# Choosing where a tunnelling integral stops

To estimate how tunnelling speeds up a hydrogen transfer, one can model the barrier top as a parabola, multiply its exact transmission by the Boltzmann weight, and integrate over energy. Dividing by the classical flux gives the factor $\kappa$. One setting remains: how far below the top the integral starts. Here the barrier quantum $\hbar\omega$ is 0.186 eV.

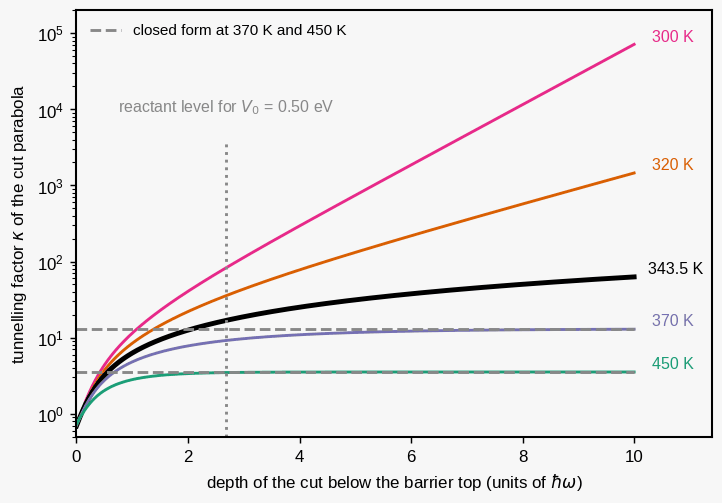

## Reading the setting

Follow the magenta curve from depth 6 to depth 10. It climbs almost fortyfold, or about $40^{1/4}\approx2.5$ per quantum. Deep down, each quantum costs a factor $e^{2\pi}\approx535$ in transmission, but at 300 K it gains $e^{\hbar\omega/k_BT}\approx1330$ in Boltzmann weight. The ratio is again 2.5, so the cut itself sets the answer.

On the black curve gain and loss balance, and each further quantum adds the same amount to $\kappa$. Above that temperature the curves level off, but not equally soon: go up the dotted line, the natural cut for a 0.50 eV barrier, and see which curve has already met its dashed limit.

A plateau shows that the integral has converged, not that the parabola is adequate. A smooth $\mathrm{sech}^2$ barrier of equal height and top curvature gives 2.9 at 450 K; compare the green plateau.